\section*{The mark and the model}

An imprint template carries an alignment mark, a grating of period $P$ whose lines and spaces have equal width. The lines stand out from the face of the template by a depth $d=200$~nm, and light of vacuum wavelength $\lambda=780$~nm crosses them at normal incidence. During alignment, liquid resist fills the spaces. The quantity wanted is the fraction of the light sent into one first diffraction order in this filled state.

Two marks of the same geometry are treated. The \emph{oxide mark} has lines of titanium oxide, over the full depth $d$, on a silica template. The \emph{plain mark}, which serves for comparison, has lines of the template silica itself. Each material is represented by a lossless model medium with an assumed refractive index: $n_h=2.30$ for the oxide, $n_s=1.45$ for the silica, $n_r=1.50$ for the resist and $n_a=1.00$ for air. The sensor is assumed to need a first-order efficiency of at least $\eta_{\min}=1\,\%$. All numerical results belong to this model and are not measured properties of the materials.

The premises are as follows.
\begin{itemize}
\item The light is a scalar, monochromatic plane wave with time factor $e^{-i\omega t}$.
\item The grating is thin: each ray crosses it in a straight line and gains the phase $2\pi/\lambda$ times its optical path. Reflection and absorption are left out.
\item The walls are vertical, the pattern repeats without end, and $P\gg\lambda$, so that the orders of interest are paraxial.
\item The efficiency $\eta_m$ of order $m$ is the squared modulus of the $m$th Fourier coefficient of the transmitted field, for unit incident amplitude. Thus $\eta_1$ refers to one first order, not to the sum of the two.
\end{itemize}
Under these premises an index step $\Delta n$ between line and space gives
\begin{equation}
\eta_1=\frac{4}{\pi^2}\sin^2 u,\qquad u=\frac{\pi\,\Delta n\,d}{\lambda},
\label{eq:eta}
\end{equation}
as derived below.

\section*{A wrong attempt}

\textbf{The calculation in this section is wrong, and so are its conclusions.} It argues that the template is made of silica and that its relief was specified in air, so that the index step of the mark is the silica--air difference:
\begin{equation}
\Delta n_{\mathrm w}=n_s-n_a=0.45\qquad\text{(wrong for the filled mark)}.
\label{eq:w1}
\end{equation}
The subscript w labels the quantities of this attempt. Half the phase step is then
\begin{equation}
u_{\mathrm w}=\frac{\pi\,\Delta n_{\mathrm w}\,d}{\lambda}=0.362\ \text{rad}\qquad\text{(wrong)},
\label{eq:w2}
\end{equation}
and the efficiency during alignment comes out as
\begin{equation}
\eta_{\mathrm w}=\frac{4}{\pi^2}\sin^2u_{\mathrm w}=5.10\,\%\qquad\text{(wrong)}.
\label{eq:w3}
\end{equation}

The attempt draws three false conclusions. First, both marks exceed the sensor threshold by a factor of 5.10. Second, the oxide lines add nothing, since the plain mark gives the same signal. Third, the signal would be greatest at the depth where $u_{\mathrm w}=\pi/2$, namely $d_{\mathrm w}=\lambda/(2\Delta n_{\mathrm w})=867$~nm.

\section*{The symptom}

Equation~\eqref{eq:eta} allows any value from zero to $4/\pi^2=40.5\,\%$. The wrong answer lies in that interval, so a range check does not expose it. What exposes it is a missing variable: \emph{the predicted signal of a mark filled with resist does not depend on the index of the resist.}

To turn this into a contradiction, let the resist have the same index as the lines. Lines and spaces then form one optically uniform layer. Every ray gains the same phase, the transmitted field is a plane wave, and all orders other than the zeroth are empty. Equation~\eqref{eq:w3} still predicts 5.10\,\% in each first order, which is diffraction from a uniform layer.

The same defect appears in the predicted sensor trace. The attempt gives the same signal before and after the liquid arrives. With the index steps derived below, filling lowers the efficiency of the oxide mark from 30.4\,\% to 14.6\,\%, and that of the plain mark from 5.10\,\% to 0.0657\,\%. Within the model, a signal that changes as the spaces fill contradicts any calculation that holds the index step fixed.

\section*{The faulty line}

The fault is in Eq.~\eqref{eq:w1}. Equations~\eqref{eq:w2} and \eqref{eq:w3} are correct operations on a wrong input.

The step $\Delta n$ compares the two media that lie side by side within the relief at the moment the mark is read. The difference $n_s-n_a$ describes the plain mark before filling. Once the liquid has displaced the air, no ray passes through air inside the relief, and $n_a$ cannot enter the phase step. For the oxide mark the line index is wrong as well: the silica lies behind lines and spaces alike, and the lines have the index $n_h$. The line should read
\begin{equation}
\Delta n=
\begin{cases}
n_h-n_r=0.80 & \text{oxide mark in resist},\\
n_s-n_r=-0.05 & \text{plain mark in resist}.
\end{cases}
\label{eq:mended}
\end{equation}

\section*{The mended derivation}

\subsection*{Optical paths}

Let $n_l$ be the index of the lines and $n_g$ that of the medium in the spaces. Follow two rays from the plane at the roots of the lines to a plane a distance $b$ beyond their tips, through a uniform layer of index $n_b$. One ray passes through a line and the other through a space. Their optical paths are
\begin{equation}
L_l=n_l d+n_b b,\qquad L_g=n_g d+n_b b.
\end{equation}
The phase of the line relative to the space is therefore
\begin{equation}
\varphi=\frac{2\pi}{\lambda}(L_l-L_g)=\frac{2\pi\,\Delta n\,d}{\lambda}=2u,\qquad \Delta n=n_l-n_g.
\label{eq:phase}
\end{equation}
The uniform layer cancels. By the same subtraction, the template body and a residual resist film of constant thickness drop out. Setting $n_g=n_r$ for the filled mark gives Eq.~\eqref{eq:mended}.

\subsection*{Diffraction orders}

Put the origin of the lateral coordinate $x$ at the centre of a line and remove the common phase. Over one period the transmitted field is
\begin{equation}
t(x)=
\begin{cases}
e^{i\varphi}, & |x|<P/4,\\
1, & P/4<|x|<P/2,
\end{cases}
\end{equation}
and the amplitude of order $m$ is
\begin{equation}
c_m=\frac1P\int_{-P/2}^{P/2}t(x)\,e^{-2\pi i m x/P}\,dx.
\end{equation}
Write $t$ as the constant 1 plus a term $e^{i\varphi}-1$ confined to the line. The constant contributes 1 to $c_0$ and nothing to the other orders. Integrating the second term from $-P/4$ to $P/4$ gives
\begin{equation}
c_0=\frac{1+e^{i\varphi}}{2},\qquad
c_m=\left(e^{i\varphi}-1\right)\frac{\sin(m\pi/2)}{m\pi}\quad(m\neq0).
\end{equation}
Since $|e^{i\varphi}-1|^2=4\sin^2u$ and $|e^{i\varphi}+1|^2=4\cos^2u$, the efficiencies are
\begin{equation}
\eta_0=\cos^2u,\qquad \eta_m=\frac{4\sin^2u}{\pi^2m^2}\quad(m\ \text{odd}),
\label{eq:orders}
\end{equation}
and the even orders other than zero vanish. The case $m=1$ is Eq.~\eqref{eq:eta}. The sum of $1/m^2$ over positive odd $m$ is $\pi^2/8$, so counting both signs of $m$ gives
\begin{equation}
\sum_m\eta_m=\cos^2u+2\cdot\frac{4\sin^2u}{\pi^2}\cdot\frac{\pi^2}{8}=1,
\end{equation}
as required for a field of unit modulus.

Equation~\eqref{eq:orders} also supplies a check on the index step in which the source power cancels. For $|u|<\pi/2$, the ratio of first-order to zeroth-order power can be inverted:
\begin{equation}
r=\frac{\eta_1}{\eta_0}=\frac{4}{\pi^2}\tan^2u,\qquad
|\Delta n|=\frac{\lambda}{\pi d}\arctan\!\left(\frac{\pi}{2}\sqrt r\right).
\label{eq:ratio}
\end{equation}
With the depth known, this ratio gives the magnitude of the step that the light encounters.

\subsection*{The approach to index match}

Apply the inequalities $1-y^2/2\le\cos y\le1-y^2/2+y^4/24$ with $y=2u$. They give $u^2-u^4/3\le\sin^2u\le u^2$, and hence
\begin{equation}
\eta_q\left(1-\frac{u^2}{3}\right)\le\eta_1\le\eta_q,\qquad
\eta_q=4\left(\frac{\Delta n\,d}{\lambda}\right)^2.
\label{eq:quad}
\end{equation}
The signal thus vanishes as $\Delta n^2$ at index match, from either side. This removes the contradiction found in the wrong attempt. For the filled plain mark, $\eta_q=0.0657\,\%$, and $\eta_1$ falls short of it by no more than 0.0541\,\% of that value. For the filled oxide mark the same bound is 13.8\,\%. The efficiencies below are all computed from Eq.~\eqref{eq:eta}.

\subsection*{From the dry state to the filled state}

Suppose that resist occupies the same fraction $s$ of the height of every space, with a flat boundary, and that air occupies the rest. The two optical paths in the space add, so
\begin{equation}
\Delta n(s)=n_l-n_a-s\,(n_r-n_a).
\end{equation}
Equation~\eqref{eq:w1} is the case $s=0$ with $n_l=n_s$, whereas the filled mark has $s=1$. For the plain mark the step passes through zero at
\begin{equation}
s_0=\frac{n_s-n_a}{n_r-n_a}=0.90.
\end{equation}
Its signal therefore disappears during filling and then recovers to the value for the filled state. For the oxide mark the step falls from 1.30 to 0.80. There $u$ stays between 0 and $\pi/2$, so the signal decreases steadily without reaching zero.

\section*{The size of the error}

The table gives the results at $d=200$~nm and $\lambda=780$~nm. Its first row is correct for the dry plain mark and is the row that the attempt used for both filled marks.

\begin{center}
\begin{tabular}{lcccc}
\hline
Lines / spaces & $\Delta n$ & $u$ (rad) & $\eta_1$ (\%) & $r$ (\%)\\
\hline
Silica / air & $0.45$ & $0.362$ & 5.10 & 5.83\\
Silica / resist & $-0.05$ & $-0.0403$ & 0.0657 & 0.0658\\
Oxide / air & $1.30$ & $1.05$ & 30.4 & 122\\
Oxide / resist & $0.80$ & $0.644$ & 14.6 & 22.9\\
\hline
\end{tabular}
\end{center}

\textbf{Oxide mark in resist.} The correct efficiency is 14.6\,\%, against 5.10\,\% from the attempt. The wrong answer is too low by a factor of 2.87, a shortfall of 65\,\% of the correct value. The two wrong indices act in opposite directions. Putting air in place of resist multiplies the efficiency by 2.08; then putting silica in place of oxide multiplies it by 0.168. The product of these factors is 0.348.

\textbf{Plain mark in resist.} The correct efficiency is 0.0657\,\%, so the same wrong answer is too high by a factor of 77.6. The error has opposite signs for the two marks, and no single calibration factor repairs both. In resist, the oxide mark is 223 times as bright as the plain mark, although the attempt rated them equal.

\textbf{Sensor threshold.} For $|u|\le\pi/2$, the condition $\eta_1\ge\eta_{\min}$ becomes
\begin{equation}
|\Delta n|\ge\Delta n_{\min}=\frac{\lambda}{\pi d}\arcsin\!\left(\frac{\pi}{2}\sqrt{\eta_{\min}}\right)=0.196.
\end{equation}
The plain mark is therefore below threshold when $n_s-\Delta n_{\min}<n_r<n_s+\Delta n_{\min}$, an interval that contains the index of the model resist. The attempt accepts a mark that delivers 6.57\,\% of the required signal. The oxide mark passes, with 14.6 times the required signal.

Each mark goes dark where the resist matches its lines, at $n_r=1.45$ for the plain mark and $n_r=2.30$ for the oxide mark, as the plot of $\eta_1$ against $n_r$ at $d=200$~nm and $\lambda=780$~nm shows. The model resist, $n_r=1.50$, lies inside the plain mark's dip below threshold and far from that of the oxide mark. The attempt misses both dips, because it keeps the dry plain mark's 5.10\,\% at every resist index.

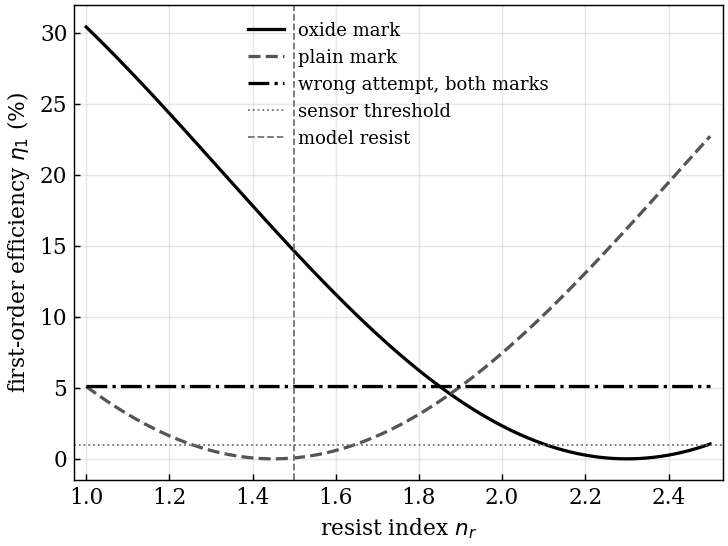

\textbf{Acquisition time.} At fixed illumination the mean photon count is proportional to $\eta_1$ times the acquisition time. For the oxide mark, the attempt budgets 2.87 times the time needed to reach a chosen count. For the plain mark, the budgeted time yields too few photons. With Poisson statistics and no background, the relative noise is the inverse square root of the count, so it is 8.8 times the planned value.

\textbf{Change of resist.} Raise the resist index by an assumed 0.01. Equation~\eqref{eq:eta} then gives a signal lower by 2.1\,\% for the oxide mark and higher by 44\,\% for the plain mark, each relative to its previous value. The resist index moves toward that of the oxide and away from that of the silica, which accounts for the two signs. The attempt predicts no change for either mark.

\textbf{Choice of depth.} The first maximum of Eq.~\eqref{eq:eta} lies at $|u|=\pi/2$, that is, at
\begin{equation}
d_{\mathrm{opt}}=\frac{\lambda}{2|\Delta n|}.
\end{equation}
For the oxide mark in resist this is 487.5~nm. An oxide mark built to the attempt's depth of 867~nm lies beyond the maximum, at $u=2.79$~rad. It delivers 4.74\,\% instead of the intended 40.5\,\%, which is less than the 14.6\,\% of the original 200~nm mark.